Dear colleague,

A sheet of charge Qb per unit area at the back passivation of a thin-film transistor shifts the gate voltage that you need for a given front surface potential by −Qb/[Ci cosh(d/L)]. Here Ci is the capacitance per unit area of the gate insulator, d the thickness of the semiconductor film and L the screening length set by its deep states. The formula follows from five premises.

I use SI units and write q for the positive elementary charge, k for Boltzmann's constant and T for the temperature. Sheet charges and capacitances are counted per unit area, and a prime denotes a derivative with respect to x.

(a) The film is uniform, has the permittivity ε (the vacuum permittivity included) and fills 0 < x < d. The gate insulator lies in front of it, at x < 0, and the passivation behind it, at x > d. Nothing varies along the interfaces. With ψ(x) the electrostatic potential, the x component of the displacement in the film is D = −εψ′.

(b) The film is in equilibrium with the source and the drain, which are both at zero volts and fix its Fermi level EF. I measure ψ from the value it has where the film is neutral. An electron level that has the energy E in the neutral film then lies at E − qψ, so a positive ψ brings the conduction band closer to the Fermi level. The front surface potential is ψs = ψ(0).

(c) The space charge of the film resides in deep states with Fermi–Dirac occupation. Their density g, per unit volume and unit energy, is the same at every depth and is taken as constant over all energies when changes of occupation are summed. The charge of free carriers is left out of Poisson's equation.

(d) The sheet Qb lies at x = d and does not depend on the potential. No other charge at that interface changes, and the field behind the sheet is zero.

(e) The gate insulator is a linear dielectric that passes no current, and any charge in it or at the front interface is fixed. The flat-band voltage VFB is the gate voltage at which the film is neutral and free of field when Qb = 0. It contains the work-function difference and the fixed front charges, and I keep it as the reference when Qb is added.

The first step is to find the space charge as a function of the potential. Label each deep state by its energy E in the neutral film, where its occupation is

f(E) = 1/{1 + exp[(E − EF)/kT]}.

At a place where the potential is ψ the same state has the occupation f(E − qψ). The number of additional trapped electrons per unit volume is therefore

Δnt = g ∫ [f(E − qψ) − f(E)] dE,

with the integral running over all energies. Differentiating with respect to ψ turns the integrand into −q times the energy derivative of f, taken at E − qψ. Since f falls from 1 to 0 across the range of integration, that energy derivative integrates to −1, and the derivative of Δnt with respect to ψ is qg. At ψ = 0 we have Δnt = 0, so Δnt = qgψ. Each added electron changes the charge by −q, whether it neutralises a donor-like state or charges an acceptor-like one, and the charge density is

ρ = −q²gψ.   (1)

This is the linear response of the film. It follows from premise (c) at any temperature, and it does not require qψ to be small compared with kT.

Poisson's equation, εψ″ = −ρ, now reads

ψ″ = ψ/L²,   with   L = √[ε/(q²g)].   (2)

This defines the screening length. I abbreviate the ratio of the two lengths as u = d/L.

The second step is to write Gauss's law at the two faces. At the back, the displacement just behind the sheet minus the displacement just in front of it equals Qb. The former is zero by premise (d) and the latter is −εψ′(d), so

εψ′(d) = Qb.   (3)

A positive sheet thus makes the potential rise towards the back. If the fixed charge is spread through the passivation and the field vanishes behind all of it, Gauss's law applied to the whole passivation gives (3) again, with Qb the total charge per unit area.

At the front, compare the actual state with the flat-band reference. The gate potential has risen by VG − VFB and the potential of the front surface by ψs, so the voltage across the insulator has risen by VG − VFB − ψs. The charge on the gate has risen by Ci times this amount, and I call that increase QG. The fixed charges are the same in both states, and the displacement just inside the film is zero in the reference state. Gauss's law then makes this displacement equal to QG:

QG = Ci (VG − VFB − ψs) = −εψ′(0).   (4)

The third step is to solve (2) for given ψs and Qb. The functions cosh[(d − x)/L] and sinh(x/L) both satisfy it. By the addition theorem for the hyperbolic cosine their Wronskian is

{cosh[(d − x)/L] cosh(x/L) + sinh[(d − x)/L] sinh(x/L)}/L = (cosh u)/L,

which is not zero. Every solution can therefore be written as

ψ(x) = A cosh[(d − x)/L] + B sinh(x/L).

The second function vanishes at the front, so the condition ψ(0) = ψs gives A cosh u = ψs. The first function has zero slope at the back, so condition (3) gives (εB/L) cosh u = Qb. Both constants are determined, and the unique solution is

ψ(x) = ψs cosh[(d − x)/L]/cosh u + (QbL/ε) sinh(x/L)/cosh u.   (5)

The fourth step is to read off the gate voltage. The slope of (5) at the front is

ψ′(0) = −(ψs/L) tanh u + Qb/(ε cosh u).   (6)

Insert this in (4), divide by Ci and solve for VG:

VG = VFB + mψs − Qb/(Ci cosh u),   (7)

where

m = 1 + Cf/Ci   and   Cf = (ε/L) tanh u.

By (4) and (6), Cf is the change of gate charge per unit change of ψs at fixed Qb, that is, the capacitance of the film seen from the front. The factor m is the change of gate voltage per unit change of ψs.

Now take two states with the same ψs, one without the back sheet and one with it. The first two terms of (7) are the same in both, and subtraction leaves the result:

ΔVG = −Qb/[Ci cosh(d/L)].   (8)

A positive back charge lowers the gate voltage that you need, and a negative one raises it. The shift does not contain ψs, so the whole curve of ψs against VG moves along the voltage axis with its slope 1/m unchanged.

You can relax premise (e) without changing (8). Let states at the front interface hold an additional charge Qit(ψs) that depends on ψs in any way. Gauss's law at the front becomes QG + Qit = −εψ′(0), which adds −Qit(ψs)/Ci to the right side of (7). That term is the same in the two states and drops out of the difference. In what follows I return to premise (e) as stated.

The meaning of the factor 1/cosh u follows from asking where the countercharge of Qb sits. By (5), adding the sheet at fixed ψs changes the potential by

δψ(x) = (QbL/ε) sinh(x/L)/cosh u.   (9)

By (1) and (2) the charge density changes by −(ε/L²)δψ. The integral of sinh(x/L) across the film is L(cosh u − 1), so the charge held in the deep states changes by an amount ΔQf, and by (4) and (8) the gate charge changes by an amount ΔQG, with

ΔQf = −Qb (1 − 1/cosh u),   ΔQG = −Qb/cosh u.   (10)

The two add up to −Qb, as Gauss's law demands when no field leaves the back. The deep states supply the fraction 1 − 1/cosh u of the countercharge, and the gate supplies the rest. With ψs held fixed, the gate can acquire its share through a change of the voltage across the insulator, and that change is ΔQG/Ci, which is (8).

A second derivation gives the weight of a fixed charge at any depth. Define

w(x) = cosh[(d − x)/L]/cosh u,

so that w″ = w/L², w(0) = 1 and w′(d) = 0. By (5), w(x) is the fraction of a change in ψs that reaches the depth x. Add the sheet Qb and, with it, a fixed charge density ρx(x) inside the film, again at constant ψs. The change of potential now obeys

εδψ″ − εδψ/L² = −ρx,   δψ(0) = 0,   εδψ′(d) = Qb.

Multiply the differential equation by w. Because w/L² = w″, its left side becomes the derivative of ε(wδψ′ − w′δψ). At the back this expression equals w(d)Qb. At the front it equals εδψ′(0), which is −CiΔVG by (4). Integration from 0 to d therefore gives

w(d)Qb + CiΔVG = −∫ wρx dx,

or

ΔVG = −[w(d)Qb + ∫ wρx dx]/Ci.   (11)

With ρx = 0 and w(d) = 1/cosh u this is (8) once more. A fixed charge at the depth x thus acts on the gate with the same weight w(x) with which the front surface potential acts on that depth.

The dependence on thickness is contained in the identity

1/cosh u = 2 exp(−u)/[1 + exp(−2u)].

For a film much thicker than L the denominator tends to 1, and the shift falls off as −(2Qb/Ci) exp(−d/L). For a thin film a bound is available. The derivative of 1 − 1/cosh u with respect to u is (tanh u)/cosh u, which lies between 0 and u because tanh u ≤ u and cosh u ≥ 1. Integrating from zero gives

0 ≤ 1 − 1/cosh u ≤ u²/2,   with   u² = q²gd²/ε.   (12)

The series cosh u = 1 + u²/2 + … shows that the upper bound is also the leading term for small u. The quantity u² is the ratio of the deep-state capacitance q²gd to the geometric capacitance ε/d of the film. By (12), a channel thinner than its screening length passes more than half of the unscreened shift −Qb/Ci to the gate, and lowering g or d brings the shift closer to that value.

In the limit g → 0 the shift is −Qb/Ci whatever the thickness. Equation (9) then becomes δψ = Qb x/ε. The voltage across the film appears as a change in the potential of the back surface, while the whole displacement produced by the sheet crosses the front interface and ends on the gate.

If you hold the gate voltage fixed and let the front surface respond, (7) gives mΔψs = Qb/(Ci cosh u). With the definition of m this is

Δψs = Qb/[Ci cosh u + (ε/L) sinh u]   at fixed VG.   (13)

The change in ψs therefore equals the gate-voltage shift (8) divided by −m.

The effect of a field behind the film can be found by altering premise (d). Put an electrode at a fixed potential behind the passivation, with the capacitance Cb to the back surface, and bias it so that the passivation is free of field in the flat-band reference state. The displacement behind the sheet is then Cbψ(d), and (3) is replaced by

εψ′(d) = Qb − Cbψ(d).

The change caused by Qb at fixed ψs still satisfies (2) and vanishes at the front, so it still has the form δψ = B sinh(x/L). The new condition gives B[(ε/L) cosh u + Cb sinh u] = Qb. From (4), CiΔVG = −εB/L, and hence

ΔVG = −Qb/[Ci (1 + η) cosh u],   with   η = (CbL/ε) tanh u.   (14)

The back electrode takes part of the countercharge and reduces the shift by the factor 1/(1 + η). Since tanh u ≤ u, we have η ≤ Cb d/ε. Equation (14) therefore tends to (8) when Cb is small compared with the geometric capacitance of the film.

Your criterion for comparing the two states may be a fixed channel conductance in place of a fixed ψs. To treat that case I restore premise (d) and add three assumptions: the free electrons obey Boltzmann statistics, their mobility μ is a constant, and there are no mobile holes. Let Nc be the effective density of states of the conduction band and Ea the height of its edge above EF in the neutral film. The density of free electrons is then n = n₀ exp(qψ/kT), with n₀ = Nc exp(−Ea/kT). At vanishing drain voltage the sheet conductance is qμNs, where

Ns = n₀ ∫ exp[qψ(x)/kT] dx,   (15)

the integral running from 0 to d with ψ(x) taken from (5).

The coefficients of ψs and of Qb in (5) are both positive for 0 < x ≤ d, so Ns increases with each of them. To keep Ns unchanged when Qb is added, ψs must move by an amount Δψn whose sign is opposite to that of Qb. This amount is the root of the equation Ns(ψs + Δψn, Qb) = Ns(ψs, 0), and it is unique because Ns is monotonic in ψs. Equation (7) then gives

ΔVG = −Qb/(Ci cosh u) + mΔψn   at fixed conductance.   (16)

The two terms have the same sign. Within these premises the shift at fixed conductance is therefore larger in magnitude than the shift (8) at fixed front surface potential.

The same expression for n measures the term omitted in premise (c). Free electrons would add −q(n − n₀) to the charge density. The derivative of this term with respect to ψ is −q²n/kT, whereas that of (1) is −q²g. The ratio of the two is

r = n/(gkT),   (17)

and it increases with ψ. Both terms vanish at ψ = 0, so by the mean value theorem the ratio of the omitted charge to (1) equals r at some potential between 0 and ψ. The linear equation (2) therefore describes the film under the condition r ≪ 1 at every depth and also in the neutral film, where n = n₀.

For the numerical illustration I take a model of an amorphous-silicon transistor with a low-defect channel. Its parameters are assumed round values, and the results belong to this model. I assume a film of thickness 100 nm and relative permittivity 12, with a deep-state density g = 10¹⁶ cm⁻³ eV⁻¹, on a gate insulator of thickness 300 nm and relative permittivity 7. The back sheet is negative and consists of 10¹¹ elementary charges per cm². I compare the states with and without it at ψs = 0.2 V and T = 300 K.

The insulator capacitance, its permittivity divided by its thickness, is Ci = 20.7 nF/cm². Equation (2) gives L = 258 nm, so u = 0.388 and the channel is thinner than its screening length. The film capacitance is Cf = 15.3 nF/cm², which makes m = 1.74. Without screening the shift would be −Qb/Ci = +0.776 V. The screening factor is 1/cosh u = 0.929, and (8) gives

ΔVG = +0.720 V.

By (7), VG − VFB rises from 0.348 V to 1.068 V. By (5), the potential of the back surface meanwhile falls from 0.186 V to 0.042 V. The deep states supply 7.09 % of the countercharge, below the bound of 7.54 % set by (12), and so they reduce the shift by 55 mV. If you leave the gate voltage unchanged, (13) says that the front surface potential drops by 0.414 V. A back electrode behind a passivation of assumed thickness 1000 nm and assumed relative permittivity 7 would give η = 0.056 and, by (14), a shift of +0.683 V.

For the free electrons I assume Nc = 10²⁰ cm⁻³ and Ea = 0.8 eV. With no back electrode, solving for equal values of the integral (15) gives Δψn = +39.5 mV, and by (16) the shift at fixed conductance is +0.789 V. In the three states that enter these two comparisons, ψs is positive and Qb is zero or negative, so by (5) the potential and the electron density are highest at the front. The highest of these potentials is 0.240 V. It is positive, so r is larger there than in the neutral film. At that potential the conduction band edge still lies 22 kT above the Fermi level and (17) gives r = 1.5 × 10⁻⁴, so the conditions for Boltzmann statistics and for a linear response are both met. In this model channel the back sheet thus moves the gate voltage for a fixed front surface potential by 0.720 V, which is 92.9 % of the shift that the same charge would cause at the front interface.

The shift (8) at fixed ψs is compared in the figure with the shift (16) at fixed conductance as the thickness d varies, with ψs = 0.2 V in the state without the sheet and all other parameters as above. The shift (8) starts at the unscreened value of 0.776 V and, once d is well beyond L = 258 nm, follows the thick-film limit −(2Qb/Ci) exp(−d/L). The shift at fixed conductance lies above it throughout, and in thin films it even exceeds the unscreened value.

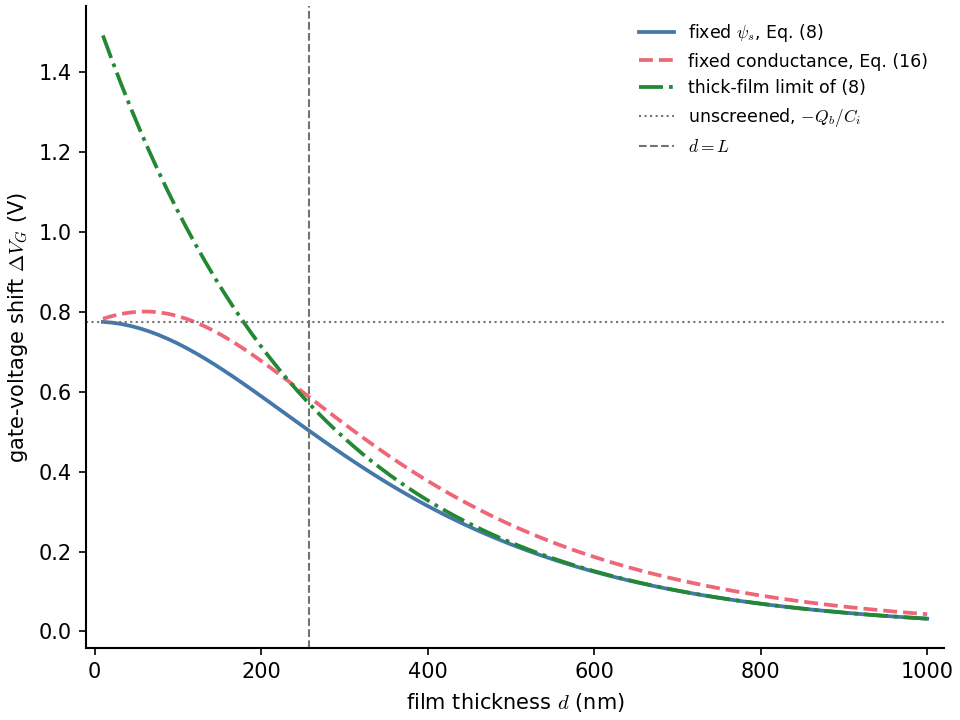

